# Inferring gate-loop parameters from a diverging device-circuit iteration

## The two solvers

A mixed-mode simulation alternates between a device solver and a circuit solver. The device solver treats a gate-source block: the insulated gate of a silicon power MOSFET, linearised at a fixed bias, in parallel with a shunt resistor from gate to source. All voltages are deviations from that bias. The block has the constant conductance $G$ of the shunt resistor and the constant capacitance $C$ of the gate, and draws the current

$$i = Gv + C\,\frac{dv}{dt}.$$

The circuit drives the gate node from a source $V_s$ through a resistor $R$. A stray capacitance $C_L$ from the gate node to the source terminal belongs to the circuit solver. Current into the gate-source block counts as positive.

Both solvers use backward Euler with the same step $h$ and the same accepted voltage $v_{\rm old}$. In sweep $k$ the device solver receives $v^{(k)}$ and returns

$$i^{(k)} = Gv^{(k)} + \frac{C}{h}\left(v^{(k)}-v_{\rm old}\right).$$

The circuit solver holds this current fixed and finds the next voltage from

$$\left(\frac1R+\frac{C_L}{h}\right)v^{(k+1)} = \frac{V_s}{R}+\frac{C_L}{h}v_{\rm old}-i^{(k)}.$$

## The data

The circuit file sets $R=$ 10 Ω, which therefore carries no error. The parameters $G$, $C$ and $C_L$ are to be found.

The log lists the updates $d^{(k)}=v^{(k+1)}-v^{(k)}$. They change sign at every sweep, and $r=|d^{(k+1)}/d^{(k)}|$ is the same for all sweeps at a given step. The readings below are made for this exercise and rounded as a log would round them. The last column is half a unit of the last printed digit.

| Run | Step $h$ (ns) | Ratio $r$ | Rounding bound $u$ |
|---|---:|---:|---:|
| 0 | static | 0.010 | 0.0005 |
| 1 | 0.1 | 16.7 | 0.05 |
| 2 | 2 | 4.01 | 0.005 |
| 3 | 20 | 0.498 | 0.0005 |

In the static run the capacitive currents are absent, which corresponds to $h\to\infty$. Runs 0, 1 and 2 determine the three parameters. Run 3 is kept back as a test.

**Task.** Find $G$, $C$ and $C_L$ with their error bounds. Then find the steps at which the iteration converges.

## The error factor

Let $v^*$ solve both blocks together, and let $e^{(k)}=v^{(k)}-v^*$. Subtracting the equations for $v^*$ from those of the sweep removes $V_s$ and $v_{\rm old}$:

$$e^{(k+1)}=-r(h)\,e^{(k)},\qquad r(h)=\frac{G+C/h}{1/R+C_L/h}.$$

The update is $d^{(k)}=e^{(k+1)}-e^{(k)}$, so it is multiplied by the same factor $-r(h)$. The log thus gives $r$ without knowledge of $v^*$, even when the iteration diverges.

With $g=RG$, $a=RC$ and $b=RC_L$, the ratio becomes

$$r(h)=\frac{gh+a}{h+b}.$$

Its limits are $r\to g$ for $h\to\infty$ and $r\to a/b=C/C_L$ for $h\to0$.

## Inversion

The static run gives $g=r_0$ directly. Runs 1 and 2 give two equations that are linear in $a$ and $b$:

$$a-r_jb=(r_j-g)h_j,\qquad j=1,2.$$

Subtracting one from the other eliminates $a$. With $D=r_1-r_2$,

$$b=\frac{(r_2-g)h_2-(r_1-g)h_1}{D},\qquad a=r_1b+(r_1-g)h_1.$$

The data yield $b=$ 0.499 ns and $a=$ 10.0 ns. Division by $R$ gives

- $G=$ 1.00 mS
- $C=$ 1.0001 nF
- $C_L=$ 49.89 pF

For run 3 these parameters predict $r=$ 0.4976. The reading is 0.498, and the difference is smaller than its rounding bound. The model passes this test.

## When the iteration converges

Convergence from an arbitrary starting error requires $r(h)<1$, that is

$$(1-g)h>a-b.$$

Here $g<1$ and $a>b$, so the iteration converges for $h>h^*$ and diverges for $0<h<h^*$, where

$$h^*=\frac{a-b}{1-g}=\frac{C-C_L}{1/R-G}.$$

The inferred threshold is $h^*=$ 9.598 ns. Runs 1 and 2 lie below it and run 3 lies above it. Cutting the step after a failed sweep moves the iteration further into the divergent range. In the limit $h\to0$ each sweep multiplies the error by $-\kappa$, with $\kappa=C/C_L=$ 20.045.

The plot below shows $r(h)$ for the inferred values $g=$ 0.010, $a=$ 10.0 ns and $b=$ 0.499 ns, together with the logged ratios of runs 1 to 3. The curve falls through $r=1$ at $h^*$, with the divergent range to the left and the convergent range to the right. Towards short steps it levels off, so the ratio stays bounded however far the step is cut.

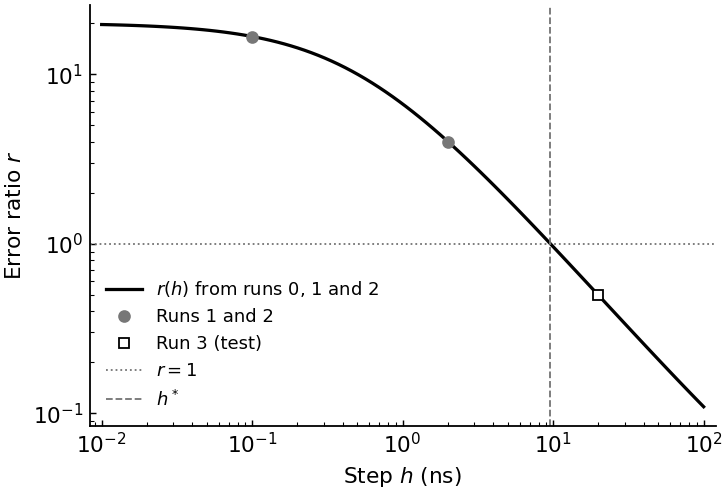

## How data errors carry through

Differentiating $r_j(h_j+b)=gh_j+a$ gives

$$(h_j+b)\,\delta r_j+r_j\,\delta b=h_j\,\delta g+\delta a.$$

The two equations, $j=1,2$, have the solution

$$\delta b=\frac{-(h_1+b)\,\delta r_1+(h_2+b)\,\delta r_2-(h_2-h_1)\,\delta g}{D},$$

$$\delta a=\frac{-r_2(h_1+b)\,\delta r_1+r_1(h_2+b)\,\delta r_2-(r_1h_2-r_2h_1)\,\delta g}{D}.$$

The denominator $D$ shows why the two steps must differ enough to separate $r_1$ from $r_2$.

The same reading errors enter $a$ and $b$. For a derived quantity, the coefficients of each reading must therefore be combined before absolute values are taken:

$$\delta\kappa=\frac{\delta a-\kappa\,\delta b}{b},\qquad \delta h^*=\frac{\delta a-\delta b+h^*\,\delta g}{1-g}.$$

Each reading can be off by up to its $u$, in either direction. The table lists the magnitude of each contribution; the sum is the first-order worst case.

| Source | $C$ (pF) | $C_L$ (pF) | $\kappa$ | $h^*$ (ns) |
|---|---:|---:|---:|---:|
| Run 0 | 0.130 | 0.00749 | 4.02 × 10⁻⁴ | 0.00361 |
| Run 1 | 0.946 | 0.236 | 0.0758 | 0.00717 |
| Run 2 | 1.64 | 0.0985 | 0.00660 | 0.0156 |
| Sum | 2.72 | 0.342 | 0.0828 | 0.0264 |

The conductance has the bound $u_0/R=$ 0.0500 mS.

Treating the bounds on $C$ and $C_L$ as unrelated would give 0.192 for the bound on $\kappa$, instead of 0.0828. The smaller value follows from the shared readings.

A direct check repeats the inversion with $r_1$ lowered and with $r_2$ and $g$ raised, each by its $u$. The threshold then rises by 0.0265 ns, against the first-order sum of 0.0264 ns.

The table also tells which reading to refine. Run 1 contributes most to the errors of $C_L$ and $\kappa$. Run 2 contributes most to those of $C$ and $h^*$. One more printed digit in run 2 therefore sharpens the threshold more than one more digit in run 1.

## Using the result to restore convergence

Let $\tilde v$ be the circuit solver's answer, and accept a fraction $\omega$ of the change:

$$v^{(k+1)}=(1-\omega)v^{(k)}+\omega\tilde v.$$

The error factor becomes $1-\omega(1+r)$. Its magnitude is below one when $0<\omega<2/(1+r)$. Since $a>gb$, the ratio satisfies $r(h)<\kappa$ for every $h>0$. The condition

$$0<\omega\le\frac{2}{1+\kappa}$$

therefore ensures convergence at every positive step in this linear model. With $\kappa$ at the upper end of its first-order interval, the limit is 0.0947 and the choice $\omega=$ 0.09 satisfies it. The inferred capacitance ratio thus sets a relaxation factor that remains valid when the step is cut.